\section*{Pseudo-Jahn--Teller instability: criterion and symmetry rule}

\paragraph{What is being expanded.}
Let $H(Q)$ be the electronic Hamiltonian of a molecule, or of a site in a crystal, with the nuclei clamped and their mutual repulsion included. The nuclei are displaced from a reference configuration with point group $G$, of order $g$, along a real coordinate $Q$ with the dimension of length. All other nuclear coordinates are held fixed. The lowest eigenvalue of $H(Q)$ is taken as the potential energy of the nuclei (the Born--Oppenheimer approximation), and the reference configuration is called unstable if this potential has negative curvature at $Q=0$. We write
\begin{equation}
H(Q)=H_0+VQ+\tfrac12WQ^2,\qquad
V=\left.\frac{\partial H}{\partial Q}\right|_{0},\qquad
W=\left.\frac{\partial^2H}{\partial Q^2}\right|_{0}.
\label{eq:expand}
\end{equation}
The basis states are eigenstates of $H_0$ and do not change with $Q$. The kinetic energy of the electrons and their mutual repulsion do not contain $Q$. Hence $V$ is a sum of one-electron potentials $v(\mathbf r)$, one for each electron, plus a number from the nuclear repulsion.

\paragraph{What is assumed.}
The derivation uses four premises.
\begin{enumerate}
\item[(i)] $H(Q)$ is real, contains no spin operator, and is cut off after the term in $Q^2$.
\item[(ii)] Two eigenstates of $H_0$ are kept, both without orbital degeneracy: the ground state $|1\rangle$, of energy $-\Delta$ and irreducible representation $\Gamma$, and an excited state $|2\rangle$, of energy $+\Delta$ and irreducible representation $\Gamma'$. Their separation is $2\Delta>0$.
\item[(iii)] $Q$ belongs to a real irreducible representation $\Gamma_Q$ that is not the totally symmetric one.
\item[(iv)] The two states have the same positive bare stiffness, $\langle1|W|1\rangle=\langle2|W|2\rangle=K_0>0$.
\end{enumerate}
The word bare means that $K_0$ is the curvature found when the electronic wave function is frozen in its form at $Q=0$. The two selection rules do not need premise (ii), so we derive them for levels of any degeneracy.

\paragraph{Why the operator $V$ has the symmetry of the mode.}
The coordinate $Q$ describes nuclei, while $V$ acts on electrons, so the link between them needs a step. Let $Q_k$ be the partners of $\Gamma_Q$, collected in a vector $\mathbf Q$ that an operation $R$ of $G$ transforms with the real orthogonal matrix $D^Q(R)$. Let $U_R$ be the unitary operator that applies $R$ to the electron positions. Moving electrons and nuclei together preserves all distances, so $U_RH(\mathbf Q)U_R^\dagger=H(D^Q(R)\mathbf Q)$. Comparing the terms linear in $Q_k$ on both sides gives
\begin{equation}
U_RV_kU_R^\dagger=\sum_l D^Q_{lk}(R)\,V_l ,\qquad
V_k=\left.\frac{\partial H}{\partial Q_k}\right|_0 .
\label{eq:Vtrans}
\end{equation}
The operators $V_k$ therefore transform as a basis of $\Gamma_Q$.

\paragraph{Why the direct product decides.}
Let $|\Gamma\alpha\rangle$ and $|\Gamma'\beta\rangle$ be the partners of two levels, transforming with unitary matrices $D(R)$ and $D'(R)$, and put $A_{\alpha k\beta}=\langle\Gamma\alpha|V_k|\Gamma'\beta\rangle$. Insert $U_R^\dagger U_R=1$ on each side of $V_k$ and use \eqref{eq:Vtrans}:
\begin{equation}
A_{\alpha k\beta}=\sum_{\alpha',l,\beta'}A_{\alpha' l\beta'}\,
D_{\alpha'\alpha}(R)^*\,D^Q_{lk}(R)\,D'_{\beta'\beta}(R).
\label{eq:Ainv}
\end{equation}
With $A$ read as a row vector, this says $A=A\,T(R)$, where $T=D^*\otimes D^Q\otimes D'$ is itself a representation of $G$. The relation holds for each $R$, so it holds for the average:
\begin{equation}
A=AP,\qquad P=\frac1g\sum_R T(R).
\label{eq:proj}
\end{equation}
Multiplying all group elements by a fixed one merely reorders them, so $T(R)P=P$ and hence $P^2=P$. The eigenvalues of $P$ are thus 0 and 1, and its rank equals its trace. The trace of a direct product is the product of the traces, that is, of the characters $\chi$, so the rank is
\begin{equation}
n=\frac1g\sum_R\chi_\Gamma(R)^*\,\chi_Q(R)\,\chi_{\Gamma'}(R).
\label{eq:n}
\end{equation}
If $n=0$, then $P=0$, and \eqref{eq:proj} makes every element of $A$ vanish. Since $\chi_Q$ is real, \eqref{eq:n} is also the reduction formula for the number of times $\Gamma_Q$ occurs in $\Gamma^*\otimes\Gamma'$. The two levels are therefore coupled linearly by the mode only if
\begin{equation}
\Gamma_Q\subset\Gamma^*\otimes\Gamma' .
\label{eq:rule}
\end{equation}
The complex conjugate comes from the bra and drops out for real characters. The condition is necessary but not sufficient: equation \eqref{eq:proj} is homogeneous in $A$, so it sets no size for the coupling and admits $A=0$.

\paragraph{Why the spins must be equal.}
By premise (i), $V$ commutes with the total spin operators $\mathbf S^2$ and $S_z$, and so does $H_0$. The two states can then be given spin quantum numbers $S,M_S$ and $S',M_S'$. Letting $\mathbf S^2$ act once to the left and once to the right gives
\begin{equation}
0=\langle1|[\mathbf S^2,V]|2\rangle
=\hbar^2\,[S(S+1)-S'(S'+1)]\,\langle1|V|2\rangle .
\label{eq:spin}
\end{equation}
The bracket equals $(S-S')(S+S'+1)$, so a nonzero element requires $S=S'$. The same argument with $S_z$ gives $M_S=M_S'$. Because $V$ also commutes with the spin ladder operators, the element is the same for each $M_S$, and it suffices to treat one spin component.

\paragraph{What the rule becomes for two nondegenerate states.}
Complex conjugation commutes with the real $H_0$ and turns a state with character $\chi$ into one of the same energy with character $\chi^*$. A level without orbital degeneracy thus has real characters, and since its representation is one-dimensional and unitary they are $\pm1$. The product $\Gamma\otimes\Gamma'$ is then one-dimensional too, and \eqref{eq:rule} becomes an equality:
\begin{equation}
\Gamma_Q=\Gamma\otimes\Gamma',\qquad
\chi_Q(R)=\chi_\Gamma(R)\,\chi_{\Gamma'}(R).
\label{eq:rule1d}
\end{equation}
The two states thus fix the symmetry of the mode that can mix them. By premise (iii) they must have $\Gamma\ne\Gamma'$. If $G$ contains the inversion, \eqref{eq:rule1d} shows that an odd mode mixes states of opposite parity. From here on both selection rules are taken to be satisfied, with a nonzero coupling.

\paragraph{Why the matrix has so few entries.}
The products $\Gamma\otimes\Gamma$ and $\Gamma'\otimes\Gamma'$ are totally symmetric, because $(\pm1)^2=1$. They do not contain $\Gamma_Q$, so $\langle1|V|1\rangle=\langle2|V|2\rangle=0$: neither state exerts a force along $Q$ at the reference configuration. The operator $W$ transforms as $Q^2$ and is totally symmetric. The argument that led to \eqref{eq:rule}, applied to $W$, then gives $\langle1|W|2\rangle=0$, since $\Gamma\ne\Gamma'$. What remains is the vibronic coupling constant
\begin{equation}
F=\langle1|V|2\rangle ,
\label{eq:F}
\end{equation}
an energy per length, which we make real and positive by the choice of the phase of $|2\rangle$. With premise (iv), the matrix of \eqref{eq:expand} in the two states is
\begin{equation}
\mathsf H(Q)=\tfrac12K_0Q^2\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\begin{pmatrix}-\Delta&FQ\\FQ&\Delta\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The first term shifts both eigenvalues equally. The eigenvalues $\lambda$ of the second obey $(-\Delta-\lambda)(\Delta-\lambda)-F^2Q^2=0$, or $\lambda^2=\Delta^2+F^2Q^2$. The two potential curves are
\begin{equation}
E_\pm(Q)=\tfrac12K_0Q^2\pm\epsilon(Q),\qquad
\epsilon(Q)=\sqrt{\Delta^2+F^2Q^2}.
\label{eq:E}
\end{equation}

\paragraph{Where the criterion comes from.}
Differentiating $\epsilon^2=\Delta^2+F^2Q^2$ gives $d\epsilon/dQ=F^2Q/\epsilon$. For the lower curve it follows that
\begin{equation}
\frac{dE_-}{dQ}=Q\left(K_0-\frac{F^2}{\epsilon}\right),
\label{eq:slope}
\end{equation}
\begin{equation}
\frac{d^2E_-}{dQ^2}=K_0-\frac{F^2}{\epsilon}+\frac{F^4Q^2}{\epsilon^3}
=K_0-\frac{F^2\Delta^2}{\epsilon^3},
\label{eq:curv}
\end{equation}
where the last step uses $\epsilon^2-F^2Q^2=\Delta^2$. The origin is a stationary point for any values of the parameters. There $\epsilon=\Delta$, and the curvature is
\begin{equation}
K=K_0-\frac{F^2}{\Delta}.
\label{eq:K}
\end{equation}
The reference configuration is therefore unstable if and only if
\begin{equation}
\Delta<\frac{F^2}{K_0},\qquad\text{that is,}\qquad
\eta\equiv\frac{K_0\Delta}{F^2}<1 .
\label{eq:crit}
\end{equation}
For $\eta\ge1$ the bracket in \eqref{eq:slope} is positive at every $Q\ne0$, because there $\epsilon>\Delta\ge F^2/K_0$. The origin is then the single minimum. This includes the borderline case $\eta=1$, in which the quadratic term of the expansion
\begin{equation}
E_-(Q)=-\Delta+\tfrac12KQ^2+\frac{F^4}{8\Delta^3}Q^4+O(Q^6)
\label{eq:series}
\end{equation}
vanishes and the positive quartic term confines the nuclei.

\paragraph{Where the factor 2 has gone, and what further states do.}
The gap is $2\Delta$, yet \eqref{eq:K} has $\Delta$ in the denominator. To see why, keep all eigenstates $|m\rangle$ of $H_0$ that have the spin quantum numbers of $|1\rangle$, with energies $E_m$, and apply nondegenerate perturbation theory to \eqref{eq:expand}. The term in $Q^2$ consists of $\frac12WQ^2$ in first order and $VQ$ in second order. Two derivatives with respect to $Q$ double its coefficient:
\begin{equation}
K_{\rm all}=\langle1|W|1\rangle-2\sum_{m\ne1}\frac{|\langle m|V|1\rangle|^2}{E_m-E_1}.
\label{eq:sum}
\end{equation}
The state $m=2$ contributes $-2F^2/(2\Delta)=-F^2/\Delta$, as in \eqref{eq:K}. Since $|1\rangle$ is the ground state, all denominators are positive, and no further state can raise the curvature: $K_{\rm all}\le K$. With the same $K_0=\langle1|W|1\rangle$, condition \eqref{eq:crit} thus remains sufficient for instability when other states are admitted. A state that violates either selection rule contributes nothing to the sum. The stiffness of the excited state does not appear in \eqref{eq:sum}, so the equality in premise (iv) is needed for the shape of the curves at finite $Q$, but not for the criterion.

\paragraph{Where the new minima lie.}
A stationary point with $Q\ne0$ requires the bracket in \eqref{eq:slope} to vanish, which fixes $\epsilon$ at that point:
\begin{equation}
\epsilon(Q_0)=\frac{F^2}{K_0}=\frac{\Delta}{\eta}.
\label{eq:eps0}
\end{equation}
Squaring gives $\Delta^2+F^2Q_0^2=F^4/K_0^2$, and so
\begin{equation}
Q_0^2=\frac{F^2}{K_0^2}-\frac{\Delta^2}{F^2}=\frac{F^2}{K_0^2}\,(1-\eta^2).
\label{eq:Q0}
\end{equation}
A pair of real nonzero solutions $\pm Q_0$ exists under the same condition \eqref{eq:crit} that makes the origin unstable, and it grows continuously out of the origin as $\eta$ falls below 1. Inserting \eqref{eq:eps0} into \eqref{eq:curv} gives the curvature at these points,
\begin{equation}
K_{\rm m}=K_0-\frac{K_0^3\Delta^2}{F^4}=K_0(1-\eta^2)>0,
\label{eq:Km}
\end{equation}
so both are minima. With $E_-(0)=-\Delta=-\eta F^2/K_0$, their depth below the origin is
\begin{equation}
E_{\rm s}=E_-(0)-E_-(Q_0)
=\frac{F^2}{K_0}\left[-\eta-\frac{1-\eta^2}{2}+1\right]
=\frac{F^2}{2K_0}(1-\eta)^2 .
\label{eq:Es}
\end{equation}
This stabilisation energy is also the barrier between the two minima along $Q$.

\paragraph{Which gap enters the criterion.}
At fixed $Q$ the two curves are separated by $2\epsilon(Q)$. By \eqref{eq:eps0}, the vertical gap at either minimum is
\begin{equation}
E_{\rm v}=E_+(Q_0)-E_-(Q_0)=\frac{2F^2}{K_0}=\frac{2\Delta}{\eta}>2\Delta .
\label{eq:Ev}
\end{equation}
At given $F$ and $K_0$ it does not depend on $\Delta$. The gap of the distorted structure therefore determines the right-hand side of the inequality $\Delta<F^2/K_0$, while the left-hand side is half the gap of the undistorted structure. Putting $E_{\rm v}$ in place of $2\Delta$ in \eqref{eq:crit} would return $\eta=1$ for every distorted system described by \eqref{eq:matrix}.

\paragraph{What the electrons do.}
Define an angle $\theta$, with $|\theta|<\pi/4$, by $\cos2\theta=\Delta/\epsilon$ and $\sin2\theta=FQ/\epsilon$. The second matrix in \eqref{eq:matrix} then has the rows $\epsilon(-\cos2\theta,\ \sin2\theta)$ and $\epsilon(\sin2\theta,\ \cos2\theta)$. By the addition theorems it maps the column $(\cos\theta,\,-\sin\theta)$ onto $-\epsilon$ times itself. The lower state, and the weight $w$ of $|2\rangle$ in it, are
\begin{equation}
|\psi\rangle=\cos\theta\,|1\rangle-\sin\theta\,|2\rangle,\qquad
w=\sin^2\theta=\frac12\left(1-\frac{\Delta}{\epsilon}\right).
\label{eq:psi}
\end{equation}
At the minima $w=(1-\eta)/2$. The expectation value of the coupling operator is $\langle\psi|V|\psi\rangle=-F\sin2\theta=-F^2Q/\epsilon$, which is the second term of \eqref{eq:slope}. The mixed state thus exerts an outward force $F^2Q/\epsilon$, and at $Q_0$ this balances the bare restoring force $-K_0Q$.

The energy at a minimum, measured from $E_-(0)$, has three parts. The bare stiffness costs $\frac12K_0Q_0^2$, the admixture of the upper state costs $2\Delta w$, and the coupling contributes $Q_0\langle\psi|V|\psi\rangle=-K_0Q_0^2$. Their sum,
\begin{equation}
\frac{F^2}{2K_0}\left[(1-\eta^2)+2\eta(1-\eta)-2(1-\eta^2)\right]=-E_{\rm s},
\label{eq:budget}
\end{equation}
reproduces \eqref{eq:Es}.

\paragraph{Which symmetry is broken.}
An operation $R$ sends $Q$ to $\chi_Q(R)Q$. The operations with $\chi_Q=+1$ form a subgroup with $g/2$ elements, and this is the point group of the distorted configuration. The other operations exchange $Q_0$ and $-Q_0$. The potential $E_-(Q)$ keeps the full symmetry of $G$, while each minimum has that of the subgroup. By \eqref{eq:rule1d}, the two states have equal characters on the subgroup, so their superposition \eqref{eq:psi} has a definite symmetry there.

\paragraph{The rule applied to a lone pair.}
As a model of a tin site in SnO, take an Sn$^{2+}$ ion, treated as a closed core with two outer electrons, at the centre of a rigid square prism of eight oxygen ions. The group is $D_{4h}$, with $g=16$ and $z$ along the fourfold axis. Let $Q$ be the displacement of the ion relative to the centre of the prism along $z$, with electron positions measured from the tin nucleus. Keep two real orthonormal orbitals, $s$ and $p$, which stand for $5s$ and $5p_z$. Applying one operation of each class to a constant, to $z$ and to the pair $(x,y)$ gives the characters
\begin{equation}
\begin{array}{l|rrrrrrrrrr}
 &E&2C_4&C_2&2C_2'&2C_2''&i&2S_4&\sigma_h&2\sigma_v&2\sigma_d\\ \hline
A_{1g}\ (s)&1&1&1&1&1&1&1&1&1&1\\
A_{2u}\ (z)&1&1&1&-1&-1&-1&-1&-1&1&1\\
E_u\ (x,y)&2&0&-2&0&0&-2&0&2&0&0
\end{array}
\label{eq:table}
\end{equation}
We take the eigenstates of $H_0$ to be the singlets of the configurations $s^2$ and $sp$, with the spatial parts
\begin{equation}
\Psi_1=s(\mathbf r_1)s(\mathbf r_2),\qquad
\Psi_2=\frac{s(\mathbf r_1)p(\mathbf r_2)+p(\mathbf r_1)s(\mathbf r_2)}{\sqrt2}.
\label{eq:config}
\end{equation}
They are ${}^1A_{1g}$ and ${}^1A_{2u}$. For the axial displacement, \eqref{eq:n} gives $n=16/16=1$. For a displacement in the $xy$ plane it gives $n=(2-2+2-2)/16=0$, and for a totally symmetric mode $n=(8-8)/16=0$. Of these three motions, the axial one alone can mix the two states. The classes with $\chi_Q=+1$ are $E$, $2C_4$, $C_2$, $2\sigma_v$ and $2\sigma_d$, which form $C_{4v}$. The distorted site has lost its inversion centre, and the ion is the apex of a square pyramid formed with its four nearer neighbours.

\paragraph{Orbital coupling and state coupling differ by $\sqrt2$.}
Put $f=\langle s|v|p\rangle$; the diagonal elements of the odd potential $v$ vanish by parity. Each of the two terms of $\Psi_2$ is connected to $\Psi_1$ by the potential acting on the electron that occupies $p$, so
\begin{equation}
F=\frac{f+f}{\sqrt2}=\sqrt2\,f .
\label{eq:root2}
\end{equation}
The triplet ${}^3A_{2u}$ has a minus sign between the two terms, and its spatial element is $(f-f)/\sqrt2=0$. It satisfies the spatial rule and is still uncoupled, in agreement with \eqref{eq:spin}. The configuration $p^2$ differs from $s^2$ in two orbitals, so the one-electron operator $V$ does not connect them, and $p^2$ adds nothing to \eqref{eq:sum}. It is connected to $\Psi_2$, again by $\sqrt2\,f$, and leaving it out at finite $Q$ is part of premise (ii).

\paragraph{Why the pair becomes lopsided.}
Insert \eqref{eq:config} into \eqref{eq:psi}, square, integrate over one electron and multiply by 2. Orthonormality of the orbitals leaves the electron density
\begin{equation}
\rho(\mathbf r)=(2-w)\,s^2+w\,p^2-\sqrt2\,\sin2\theta\;s\,p .
\label{eq:density}
\end{equation}
The first two terms are even in $z$. The last is odd and integrates to zero, so it moves charge from one side of the ion to the other without changing the total. It vanishes at $Q=0$ and changes sign with $Q$. In this model the one-sided lone pair and the off-centre position of the ion appear together, under the single condition \eqref{eq:crit}.

\paragraph{Numbers for a model tin site in SnO.}
Compiled values for SnO in the litharge structure, with temperatures not stated, are the lattice constants $a=3.801$~\AA\ and $c=4.835$~\AA\ (listed in a 2020 work on the electronic properties of the Sn$_{1-x}$Pb$_x$O alloy) and the direct gap of 2.77~eV (Waroquiers 2013). We assume a prism with base edge $a/\sqrt2$ and height $c$. We also assume the round model parameters $\Delta=0.8$~eV and $K_0=1.5$~eV/\AA$^2$. Finally, we assume that the crystal corresponds to a minimum of the model and that its direct gap can be identified with $E_{\rm v}$. This last assumption presupposes the distortion and serves to calibrate $F$. The results below belong to the model and are not predictions for the material.

Equation \eqref{eq:Ev} gives $F^2/K_0=1.385$~eV, and with \eqref{eq:root2}
\begin{equation}
F=\sqrt{K_0E_{\rm v}/2}=1.44\ \text{eV/\AA},\qquad
f=1.02\ \text{eV/\AA}.
\end{equation}
The ratio in the criterion is $\eta=0.578$. The vibronic term $F^2/\Delta=2.60$~eV/\AA$^2$ exceeds the bare stiffness, and the curvature \eqref{eq:K} at the centre of the prism is $K=-1.10$~eV/\AA$^2$. Equations \eqref{eq:Q0}, \eqref{eq:Es} and \eqref{eq:Km} give
\begin{equation}
Q_0=0.784\ \text{\AA},\qquad
E_{\rm s}=124\ \text{meV},\qquad
K_{\rm m}=1.00\ \text{eV/\AA}^2 .
\end{equation}
The oxygen ions lie at a distance $a/2$ from the axis, in planes at $\pm c/2$ from the centre, so the tin--oxygen distances at a minimum are
\begin{equation}
d_\pm=\sqrt{\frac{a^2}{4}+\left(\frac c2\pm Q_0\right)^2}.
\end{equation}
The eight equal distances of 3.08~\AA\ at $Q=0$ split into four of 2.51~\AA\ and four of 3.72~\AA. Over the same displacement the gap opens from $2\Delta=1.60$~eV to the calibrated 2.77~eV, and the $sp$ singlet acquires the weight $w=0.211$ in the ground state, which gives the lone pair the one-sided density \eqref{eq:density}.

Two wells, 124 meV deep at $Q=\pm0.784$ Å, flank the centre of the prism in the lower potential curve of the model tin site, for which $\eta=0.578$. The figure compares this curve, $E_-(Q)-E_-(0)$ from \eqref{eq:E}, with those for two larger values of $\Delta$ at the same $F=1.44$ eV/Å and $K_0=1.5$ eV/Å$^2$. At $\eta=1$ the wells have merged into one flat, quartic minimum, and at $\eta=3/2$ the curvature at the centre is positive.

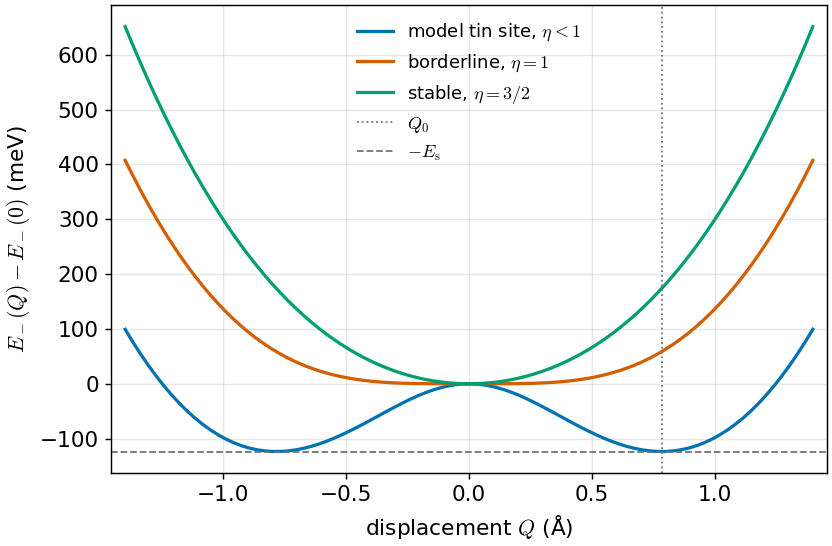

